\section*{Joint dose and etch correction of two dense pitches: solution key}

\subsection*{Question}

Two dense line pitches are printed with the same exposure dose and the same trim etch time. Let $x$ be the departure of the dose, and $t$ the departure of the etch time, from the values that put both widths on target. The reading of width minus target on pitch $i$ is
\begin{equation}
y_i = D_i x + H_i t + e_i ,\qquad i=1,2. \label{model}
\end{equation}
Here $D_i$ and $H_i$ are the derivatives of width with respect to dose and etch time, known and constant. The reading errors $e_i$ are independent, with zero mean and standard deviation $u$. The vectors $\mathbf D$ and $\mathbf H$ enclose the angle $\theta$, with $0<\theta<\pi$. A correction subtracts the estimated departures from the settings.

Find the noise of the dose setting, its limits in each parameter, and the crossovers between them. Evaluate the results for a model with nearly proportional sensitivities.

\subsection*{(a) Dimensional analysis (4 marks)}

The noise covariance $u^2\mathbf 1$ is unchanged by rotations in the space of widths. The standard deviation $\sigma_x$ of the fitted dose therefore depends on $u$, $|\mathbf D|$, $|\mathbf H|$ and $\theta$. Dose is energy per area, so in mass M, length L and time T the dimensions are
\begin{equation}
[\sigma_x]=\mathrm{M\,T^{-2}},\quad [u]=\mathrm{L},\quad [|\mathbf D|]=\mathrm{L\,M^{-1}\,T^{2}},\quad [|\mathbf H|]=\mathrm{L\,T^{-1}} .
\end{equation}
Put $\sigma_x=u^{a}|\mathbf D|^{b}|\mathbf H|^{c}f(\theta)$. Mass requires $b=-1$, time then requires $c=0$, and length requires $a=1$. Hence
\begin{equation}
\sigma_x=\frac{u}{|\mathbf D|}\,f(\theta). \label{dim}
\end{equation}
The strength of the etch knob drops out of the free two-knob fit, provided $|\mathbf H|\neq0$. The noise is proportional to $u$ and to $1/|\mathbf D|$ over their full ranges, so neither parameter has a crossover in this fit.

\subsection*{(b) The angle function and its limits (5 marks)}

Least squares with the columns $\mathbf D$ and $\mathbf H$ has covariance $u^2G^{-1}$, where
\begin{equation}
G=\begin{pmatrix}|\mathbf D|^2 & |\mathbf D||\mathbf H|\cos\theta\\ |\mathbf D||\mathbf H|\cos\theta & |\mathbf H|^2\end{pmatrix},
\qquad \det G=|\mathbf D|^2|\mathbf H|^2\sin^2\theta .
\end{equation}
The first diagonal element of the inverse is $|\mathbf H|^2/\det G$, which gives
\begin{equation}
\sigma_x^2=\frac{u^2}{|\mathbf D|^2\sin^2\theta},\qquad A\equiv\frac{\sigma_x^2}{u^2/|\mathbf D|^2}=\frac1{\sin^2\theta}. \label{main}
\end{equation}
The reference $u^2/|\mathbf D|^2$ is the variance of a fit with dose alone at fixed $t$. The factor $A$ is the noise amplification. Its limits are
\begin{align}
A&=\frac1{\theta^2}+\frac13+O(\theta^2), &&\theta\to0,\\
A&=1+\varphi^2+O(\varphi^4), &&\varphi=\tfrac{\pi}{2}-\theta\to0 .
\end{align}
Since $\sin\theta=\sin(\pi-\theta)$, antiparallel vectors amplify as parallel ones do. The excess variance equals the dose-only variance when $A=2$, that is at $\theta=\pi/4$ or $3\pi/4$. This is the crossover in angle.

If each pitch is read $m$ times with independent errors and the readings are averaged, $u^2$ becomes $u^2/m$. The joint fit then reaches the single-reading dose-only variance at $m=A$.

\subsection*{(c) Mismatch and sensitivity ratio (6 marks)}

For two pitches with nonzero sensitivities write
\begin{equation}
r=\frac{D_2}{D_1},\qquad \frac{H_2}{H_1}=r(1+\varepsilon).
\end{equation}
The mismatch $\varepsilon$ vanishes for proportional sensitivities. From $\sin^2\theta=(D_1H_2-D_2H_1)^2/(|\mathbf D|^2|\mathbf H|^2)$,
\begin{equation}
A=\frac{(1+r^2)\left[1+r^2(1+\varepsilon)^2\right]}{r^2\varepsilon^2}
=\frac{(1+r^2)^2}{r^2\varepsilon^2}+\frac{2(1+r^2)}{\varepsilon}+(1+r^2). \label{mismatch}
\end{equation}

\textbf{Mismatch.} For $|\varepsilon|\to0$ the first term leads and the second is the leading correction. For $|\varepsilon|\to\infty$ the factor tends to $1+r^2$, again with the second term as leading correction. The two leading terms are equal at
\begin{equation}
|\varepsilon|_{\rm c}=\frac{\sqrt{1+r^2}}{|r|}. \label{epsc}
\end{equation}

\textbf{Ratio.} With $k=1+\varepsilon>0$ and $\varepsilon\ne0$ the same result reads
\begin{equation}
A=\frac1{\varepsilon^2}\left(\frac1{r^2}+k^2r^2+1+k^2\right).
\end{equation}
For small $|r|$ the term $1/(\varepsilon^2r^2)$ leads, and for large $|r|$ the term $k^2r^2/\varepsilon^2$ leads. In both limits the leading correction is the constant $(1+k^2)/\varepsilon^2$. The leading terms cross at $r^2=1/k$. Their product does not depend on $r$, so their sum is smallest there, and
\begin{equation}
A\ge\frac{(1+k)^2}{\varepsilon^2}=\left(1+\frac2\varepsilon\right)^2. \label{bound}
\end{equation}
For a given mismatch, no choice of sensitivity ratio brings the amplification of the standard deviation below $|1+2/\varepsilon|$.

\subsection*{(d) When the second knob pays (5 marks)}

Let the etch departure have a fixed value $t$. The dose-only estimate is $\hat x_1=\mathbf D\cdot\mathbf y/|\mathbf D|^2$. It carries the bias $t|\mathbf H|\cos\theta/|\mathbf D|$, so its mean-square error is
\begin{equation}
\left\langle(\hat x_1-x)^2\right\rangle=\frac{u^2+t^2|\mathbf H|^2\cos^2\theta}{|\mathbf D|^2}. \label{mse}
\end{equation}
Setting this equal to the joint variance gives $t^2|\mathbf H|^2\cos^2\theta=u^2\cot^2\theta$. For $\cos\theta\neq0$ the crossover is
\begin{equation}
t_{\rm c}=\frac{u}{|\mathbf H|\sin\theta}. \label{tc}
\end{equation}
The joint fit has the smaller dose error for $|t|>t_{\rm c}$. In words, the part of the etch signature perpendicular to $\mathbf D$ must exceed the reading noise.

The corrected widths give the same crossover. After dose-only correction, the part of $\mathbf H t$ perpendicular to $\mathbf D$ remains, together with the noise projected on $\mathbf D$. After joint correction, the noise projected on the plane of $\mathbf D$ and $\mathbf H$ remains. The summed mean-square width errors are
\begin{equation}
W_1=u^2+t^2|\mathbf H|^2\sin^2\theta,\qquad W_2=2u^2, \label{widths}
\end{equation}
and they are equal at $|t|=t_{\rm c}$. The sum $W_2$ does not contain $\theta$. The amplified dose noise is compensated on the two measured pitches by etch noise, since $G^{-1}$ gives the two estimates the correlation $-\cos\theta$.

\subsection*{(e) Etch departure of known spread (6 marks)}

Now let $t$ be random, independent of the reading errors, with zero mean and known standard deviation $\tau$. The term $\mathbf Ht$ joins the noise, whose covariance is $C=u^2\mathbf 1+\tau^2\mathbf H\mathbf H^{T}$. By the Gauss--Markov theorem the smallest variance of a linear unbiased dose estimate is $1/(\mathbf D^{T}C^{-1}\mathbf D)$. The Sherman--Morrison formula gives
\begin{equation}
C^{-1}=\frac1{u^2}\left[\mathbf 1-\frac{\mathbf H\mathbf H^{T}}{|\mathbf H|^2(1+q)}\right],\qquad q=\frac{u^2}{\tau^2|\mathbf H|^2}.
\end{equation}
The amplification relative to $u^2/|\mathbf D|^2$ becomes
\begin{equation}
B=\frac{1+q}{q+\sin^2\theta}=1+\frac{\cos^2\theta}{q+\sin^2\theta}. \label{B}
\end{equation}
Its limits are
\begin{align}
B&=\frac1{\sin^2\theta}-\frac{q\cos^2\theta}{\sin^4\theta}+O(q^2), &&q\to0,\\
B&=1+\frac{\cos^2\theta}{q}+O(q^{-2}), &&q\to\infty .
\end{align}
The crossover is $q=\sin^2\theta$, where the excess $B-1$ is half of $\cot^2\theta$. It can be read in each parameter with the others fixed:
\begin{equation}
\tau=\frac{u}{|\mathbf H|\sin\theta},\qquad |\mathbf H|=\frac{u}{\tau\sin\theta},\qquad u=\tau|\mathbf H|\sin\theta .
\end{equation}
Small $u$, large $\tau$ or large $|\mathbf H|$ leads to the free joint fit. The opposite limits lead to dose-only correction. As $\theta\to0$ at fixed $q$, the amplification stays finite and tends to $1+1/q$.

\subsection*{(f) Numbers for the two pitches (4 marks)}

All inputs are assumed parameters of a model. The dose sensitivities are $D_1=-0.12$ and $D_2=-0.10$ nm per J/m$^2$. The etch sensitivities are $H_1=-0.60$ and $H_2=-0.55$ nm/s. The negative signs mean that more dose or a longer etch narrows the lines. The reading noise is $u=0.1$ nm and the etch spread is $\tau=1$ s.

These inputs give $r=0.833$, $\varepsilon=0.100$ and $\theta=2.70$ degrees. The mismatch lies below its crossover value $|\varepsilon|_{\rm c}=1.56$. The amplification of the variance is $A=449$, of which the leading small-mismatch term supplies $413$. The lower bound at this mismatch is $441$. Averaging would need $m\ge449$ readings per pitch to bring the joint fit down to the single-reading dose-only variance.

The root-mean-square dose errors are as follows.

\begin{center}
\begin{tabular}{lc}
Correction & Dose error (J/m$^2$)\\ \hline
Dose only, $t=0$ & 0.640\\
Dose only, $t$ of spread $\tau$ & 5.24\\
Joint fit, $t$ free & 13.6\\
Joint fit using the spread $\tau$ & 4.90
\end{tabular}
\end{center}

The second row follows from (\ref{mse}) with $t^2$ replaced by its mean $\tau^2$. The crossover departure is $t_{\rm c}=2.60$ s. Since $\tau<t_{\rm c}$, the free joint fit has a larger dose error than dose-only correction in this model. The fit that uses the known spread has a smaller error than either, with $B=58.6$.

Dose-only correction, the free joint fit and the joint fit using the known spread are compared by their root-mean-square dose errors as functions of $\tau$, with the four sensitivities and $u=0.1$ nm held fixed. The dose-only error rises through the constant error of the free joint fit at $\tau=t_{\rm c}=2.60$ s. The fit using the spread stays below both, approaching the dose-only error at small $\tau$ and that of the free joint fit at large $\tau$.

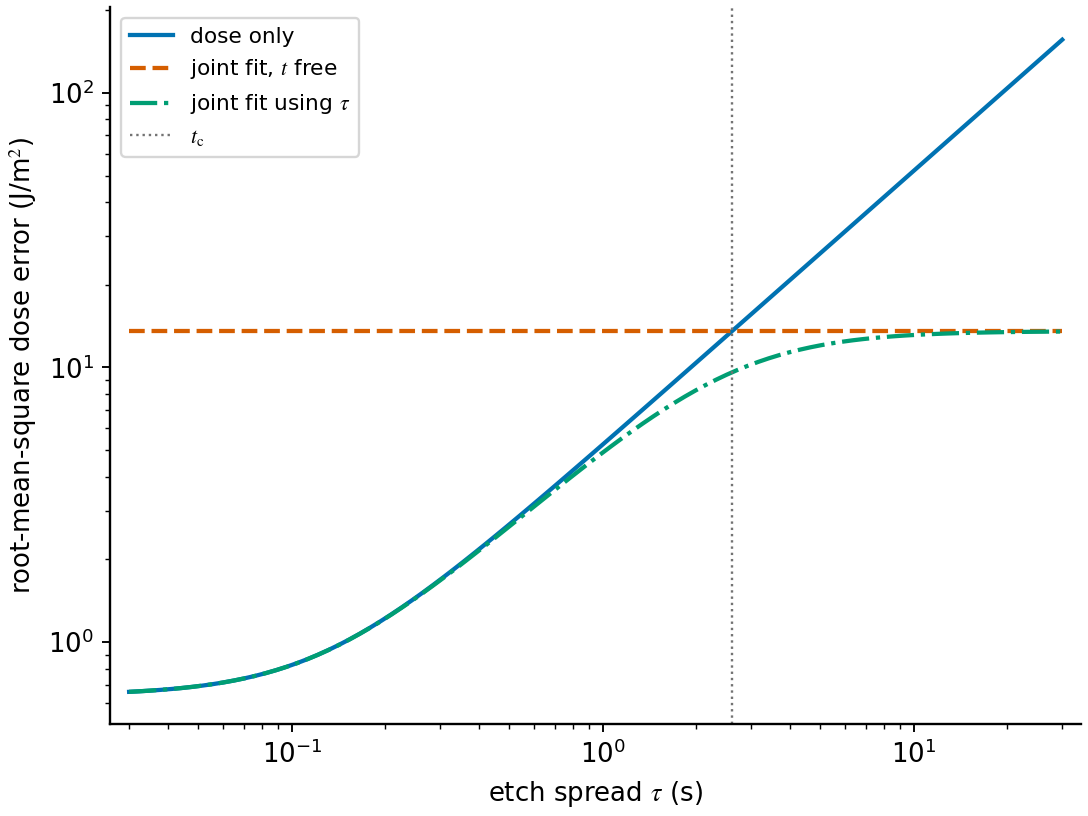

\subsection*{Summary of results}

For linear responses and independent reading errors of equal variance, the free joint fit multiplies the dose variance by $1/\sin^2\theta$. For two pitches with small mismatch this grows as $1/\varepsilon^2$. Freeing the etch knob reduces the dose error when the etch departure exceeds $u/(|\mathbf H|\sin\theta)$.